# Ham relaxation rate for internal gettering

## Statement

Spherical sinks of fixed radius $r$ and number density $n$ take up a dissolved metal of diffusivity $D$. Capture is limited by diffusion. If $n r^3\ll 1$, the mean dissolved concentration $\bar C$ relaxes from the uniform starting value $C_0$ to the equilibrium value $C_{\rm eq}$ as

$$\bar C(t)-C_{\rm eq}=(C_0-C_{\rm eq})\,e^{-t/\tau},\qquad \frac1\tau=4\pi n r D .$$

This is the leading-order law for small $n r^3$. Its precise form uses the fraction of the initial excess that remains, the cell radius $b$ and the ratio $\varepsilon$:

$$f(t)=\frac{\bar C(t)-C_{\rm eq}}{C_0-C_{\rm eq}},\qquad \frac{4\pi}{3}b^3=\frac1n,\qquad \varepsilon=\frac rb=\left(\frac{4\pi}{3}n r^3\right)^{1/3}.$$

There are two numbers $\delta>0$ and $A_1<1$, which depend on $\varepsilon$ alone, such that for every $t\ge 0$

$$0\le e^{-t/\tau}-f(t)\le \frac{\delta}{e}+(1-A_1),$$

and the right-hand side tends to zero with $\varepsilon$. The slowest decay rate is $(1+\delta)/\tau$, with $\delta=\tfrac95\varepsilon+O(\varepsilon^2)$.

## Premises and conventions

1. **Cells.** The crystal is replaced by identical spherical cells of volume $1/n$, each with one sink at its centre. No metal crosses the outer surface $\rho=b$, where $\rho$ is the distance from the centre. Wafer surfaces do not act as sinks.
2. **Transport.** The metal moves by diffusion with a constant $D$, without drift in a field.
3. **Capture.** The crystal next to the sink is held at equilibrium: $C(r,t)=C_{\rm eq}$ for $t>0$. This is the meaning of diffusion-limited capture.
4. **Fixed sinks.** The radius $r$, the density $n$ and the value $C_{\rm eq}$ do not change during the anneal, with $0<r<b$.
5. **Start.** At $t=0$ the concentration is $C_0\ne C_{\rm eq}$ throughout $r<\rho<b$.

The bar denotes the mean over the crystal volume $r<\rho<b$ of a cell. Captured metal is not counted in $C$.

## Proof

### Step 1: the boundary-value problem

Let $u=C-C_{\rm eq}$ and $u_0=C_0-C_{\rm eq}$. By the premises,

$$\frac{\partial u}{\partial t}=\frac{D}{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial u}{\partial\rho}\right),\qquad u(r,t)=0,\qquad \frac{\partial u}{\partial\rho}(b,t)=0,\qquad u(\rho,0)=u_0 .$$

Put $w=\rho u$. The equation becomes $\partial w/\partial t=D\,\partial^2 w/\partial\rho^2$. The condition at the sink is $w(r)=0$. Since $\partial u/\partial\rho=w'/\rho-w/\rho^2$, the condition at the cell surface is $b\,w'(b)=w(b)$.

### Step 2: the modes

A mode $w(\rho)e^{-\lambda t}$ satisfies $w''=-(\lambda/D)w$. Three cases arise.

- $\lambda=0$ gives $w=\rho-r$. The outer condition would require $b=b-r$, which contradicts $r>0$.
- $\lambda=-D\kappa^2<0$ gives $w=\sinh\kappa(\rho-r)$. The outer condition would require $\tanh\kappa(b-r)=\kappa b$. This is impossible, because $\tanh x<x$ for $x>0$ and $\kappa(b-r)<\kappa b$.
- $\lambda=Dk^2>0$ gives $w=\sin k(\rho-r)$, with

$$kb\cos k(b-r)=\sin k(b-r).$$

With $q=kb$ and $\theta=k(b-r)=q(1-\varepsilon)$ this reads

$$\tan\theta=q=\frac{\theta}{1-\varepsilon}.$$

The derivative of $\tan\theta/\theta$ is $(\theta-\sin\theta\cos\theta)/(\theta^2\cos^2\theta)$, which is positive for $\theta>0$ wherever $\cos\theta\neq0$. On $(0,\pi/2)$ the ratio rises from 1 to infinity. On $(m\pi,m\pi+\pi/2)$, with $m=1,2,\dots$, it rises from 0 to infinity. Each of these intervals therefore holds one root. Elsewhere $\tan\theta$ is negative, zero or undefined, and the condition has no root there. Number the roots $\theta_1<\theta_2<\dots$. Then $\theta_1<\pi/2$, while $\theta_j>\pi$ for $j\ge2$. The rates are

$$\lambda_j=\frac{D q_j^2}{b^2},\qquad q_j=\frac{\theta_j}{1-\varepsilon}.$$

### Step 3: the mean concentration as a sum of decays

Two different modes are orthogonal on $[r,b]$. Integration by parts gives

$$(k_i^2-k_j^2)\int_r^b w_iw_j\,d\rho=\bigl[w_iw_j'-w_jw_i'\bigr]_r^b=0,$$

because both functions vanish at $r$ and both obey $w'=w/b$ at $b$. The problem is a regular Sturm–Liouville problem with separated boundary conditions, so its modes are complete in the square-integrable functions on $[r,b]$.

Two integrals are needed. The first is

$$M_j=\int_r^b\rho\sin k_j(\rho-r)\,d\rho=\frac{r}{k_j}+\frac{\sin\theta_j}{k_j^2}-\frac{b\cos\theta_j}{k_j}=\frac r{k_j},$$

where the last two terms cancel by the mode condition. The second is

$$N_j=\int_r^b\sin^2k_j(\rho-r)\,d\rho=\frac{b-r}2-\frac{\sin2\theta_j}{4k_j}.$$

Since $\tan\theta_j=q_j$, one has $\sin2\theta_j=2q_j/(1+q_j^2)$, and hence

$$N_j=\frac{b\,\bigl[q_j^2(1-\varepsilon)-\varepsilon\bigr]}{2(1+q_j^2)} .$$

The initial function $w(\rho,0)=u_0\rho$ has the coefficients $u_0M_j/N_j$. The mean of $u$ is $\bar u=\dfrac{3}{b^3-r^3}\displaystyle\int_r^b\rho\,w\,d\rho$. Therefore

$$f(t)=\sum_{j\ge1}A_je^{-\lambda_jt},\qquad A_j=\frac{3}{b^3-r^3}\frac{M_j^2}{N_j}=\frac{6\varepsilon^2(1+q_j^2)}{(1-\varepsilon^3)\,q_j^2\,\bigl[q_j^2(1-\varepsilon)-\varepsilon\bigr]} .$$

Every $A_j$ is positive, because $M_j^2>0$ and $N_j>0$. Parseval's relation for the function $\rho$ gives $\sum_jM_j^2/N_j=\int_r^b\rho^2d\rho=(b^3-r^3)/3$, so $\sum_jA_j=1$.

### Step 4: bounds by the slowest mode

All weights are positive and sum to 1, and $\lambda_j\ge\lambda_1$. Keeping the first term gives a lower bound, and replacing every rate by $\lambda_1$ gives an upper bound:

$$A_1e^{-\lambda_1t}\le f(t)\le e^{-\lambda_1t}.$$

It remains to find $\lambda_1$ and $A_1$ for small $\varepsilon$.

### Step 5: the slowest rate exceeds $4\pi nrD$

The definition of $b$ gives $n=3/(4\pi b^3)$, so

$$\frac1\tau=4\pi nrD=\frac{3rD}{b^3}=\frac{3\varepsilon D}{b^2},\qquad \lambda_1\tau=\frac{q_1^2}{3\varepsilon}\equiv1+\delta .$$

Since $\theta_1$ lies in $(0,\pi/2)$, the mode condition can be inverted to $\theta_1=\arctan q_1$, or

$$\varepsilon=1-\frac{\arctan q_1}{q_1}.$$

For $x>0$ one has $1/(1+x^2)>1-x^2$. Integration from 0 to $q_1$ gives $\arctan q_1>q_1-q_1^3/3$. Hence $\varepsilon<q_1^2/3$, which means $\delta>0$.

### Step 6: an upper bound from the area under the decay

Let $T=\int_0^\infty f\,dt$. The upper bound of Step 4 gives $T\le1/\lambda_1$, so $\lambda_1\le1/T$. The area $T$ follows without the modes. Define $v(\rho)=\int_0^\infty u/u_0\,dt$, whose mean is $T$. Integrating the diffusion equation over all times, with $u\to0$ at late times, gives

$$\frac{D}{\rho^2}\left(\rho^2v'\right)'=-1,\qquad v(r)=0,\qquad v'(b)=0 .$$

One integration from $\rho$ to $b$ yields $\rho^2v'=(b^3-\rho^3)/(3D)$. Multiply the differential equation by $v\rho^2$ and integrate by parts. The boundary terms vanish, and

$$\int_r^bv\rho^2d\rho=D\int_r^b\rho^2v'^2d\rho=\frac1{9D}\int_r^b\frac{(b^3-\rho^3)^2}{\rho^2}d\rho=\frac1{9D}\left(\frac{b^6}{r}-\frac{9b^5}{5}+b^3r^2-\frac{r^5}{5}\right).$$

Multiplication by $3/(b^3-r^3)$ gives the mean of $v$. With $\tau=b^3/(3rD)$,

$$\frac T\tau=\frac{1-\frac95\varepsilon+\varepsilon^3-\frac15\varepsilon^6}{1-\varepsilon^3}.$$

Together with Step 5 this encloses the slowest rate:

$$1<\lambda_1\tau\le\frac{1-\varepsilon^3}{1-\frac95\varepsilon+\varepsilon^3-\frac15\varepsilon^6}.$$

The right-hand side tends to 1 as $\varepsilon\to0$. Hence $\lambda_1\tau\to1$ and $\delta\to0$.

### Step 7: the first correction to the rate

From $q_1^2=3\varepsilon(1+\delta)$ it follows that $q_1\to0$ with $\varepsilon$. The Taylor series of the arctangent then gives

$$\varepsilon=\frac{q_1^2}3-\frac{q_1^4}5+O(q_1^6).$$

Since $q_1^4=9\varepsilon^2+O(\varepsilon^3)$, this becomes $q_1^2/3=\varepsilon+\tfrac95\varepsilon^2+O(\varepsilon^3)$. Division by $\varepsilon$ gives

$$\lambda_1=4\pi nrD\left[1+\tfrac95\varepsilon+O(\varepsilon^2)\right].$$

### Step 8: the weight of the slowest mode

Insert $q_1^2=3\varepsilon+O(\varepsilon^2)$ in $A_1$. The numerator is $6\varepsilon^2+O(\varepsilon^3)$. In the denominator, $q_1^2(1-\varepsilon)-\varepsilon=2\varepsilon+O(\varepsilon^2)$, so the denominator is $3\varepsilon\cdot2\varepsilon+O(\varepsilon^3)$. Hence $A_1\to1$.

### Step 9: the exponential law

Write $s=t/\tau$. Step 4 reads $A_1e^{-(1+\delta)s}\le f\le e^{-(1+\delta)s}$. Since $\delta>0$, the upper bound gives $f\le e^{-s}$. The lower bound gives

$$e^{-s}-f\le e^{-s}\left(1-e^{-\delta s}\right)+(1-A_1)e^{-(1+\delta)s}\le\delta\,s\,e^{-s}+(1-A_1)\le\frac\delta e+(1-A_1).$$

The second inequality uses $1-e^{-x}\le x$, and the third uses the maximum $1/e$ of $se^{-s}$ at $s=1$. By Steps 6 and 8 the bound tends to zero with $\varepsilon$, uniformly in time. This proves the statement. $\blacksquare$

## Consequences

**Capture current.** In the slowest mode, $u=\sin k_1(\rho-r)/\rho$ up to a constant factor. The slope at the sink is $k_1/r$, so the current into the sink is $4\pi r^2D\,k_1/r=4\pi rk_1D$. The value at the cell surface is $u(b)=\sin\theta_1/b$, with $\sin\theta_1=q_1/\sqrt{1+q_1^2}$. The current is therefore

$$J=4\pi rD\,u(b)\sqrt{1+q_1^2},$$

which tends to $4\pi rD\,[C(b)-C_{\rm eq}]$ as $\varepsilon\to0$. The capture strength of a sink is proportional to its radius, not to its surface area.

**Fixed sink volume.** Let $\phi=4\pi nr^3/3$ be the volume fraction of the sinks. Then $1/\tau=3\phi D/r^2$. At fixed $\phi$ and $D$, halving the radius makes the relaxation four times as fast.

**Meaning of the small parameter.** The leading rate correction is proportional to $\varepsilon$, and thus to the cube root of $nr^3$. Reducing $nr^3$ by a factor of 1000 reduces this correction by a factor of 10.

How far can $\varepsilon$ grow before the leading-order rate and its first correction fail? The plot shows $\lambda_1\tau$, which depends on $\varepsilon$ alone, from the mode condition, together with the first-order formula and the upper bound of Step 6. The first-order formula follows the slowest rate at small $\varepsilon$ and falls increasingly below it as $\varepsilon$ grows, while the upper bound stays closer.

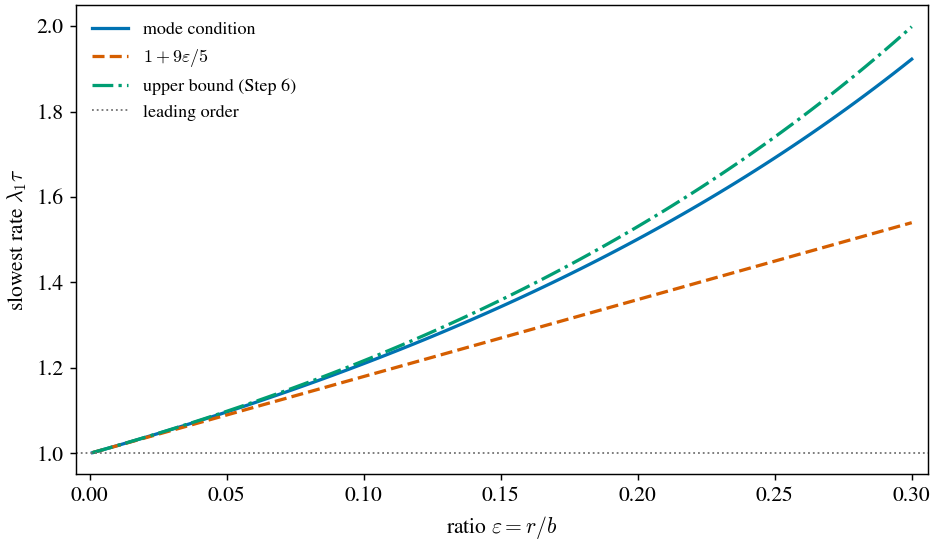

**Annealing time.** In the exponential law, the excess falls to a fraction $p$ of its initial value after $t_p=\tau\ln(1/p)$. This time does not depend on $C_0$.

## Numerical illustration

Consider iron dissolved in a model silicon wafer at 800 °C, with 10⁸ precipitates per cm³ of radius 100 nm. The iron diffusivity at this temperature is an assumed parameter, $D=$ 10⁻⁶ cm²/s. The times below are those of the model.

The rate is the product $4\pi nrD$, which gives $1/\tau=$ 0.0126 s⁻¹ and $\tau=$ 79.6 s. The other quantities follow from the formulas of the proof, with $q_1$ found numerically from the mode condition.

| Quantity | Value |
|---|---|
| $nr^3$ | 1.00 × 10⁻⁷ |
| Cell radius $b$ | 13.4 µm |
| $\varepsilon=r/b$ | 0.00748 |
| Slowest rate $\lambda_1$ | 0.01274 s⁻¹ |
| Relative rate excess $\delta$ | 0.0136 |
| $1-A_1$ | 3.43 × 10⁻⁵ |
| Bound $\delta/e+(1-A_1)$ | 0.00504 |

Each higher mode has $q_j>\pi$, so its time constant is below $b^2/(\pi^2D)=$ 0.181 s.

For a target fraction $p=$ 0.01 of the initial excess, the exponential law gives an annealing time $t_p=\tau\ln(1/p)=$ 366 s. At that time the bounds of Step 4 place the remaining fraction of the cell model between 0.00939188 and 0.00939220. The model wafer has therefore reached the target by $t_p$.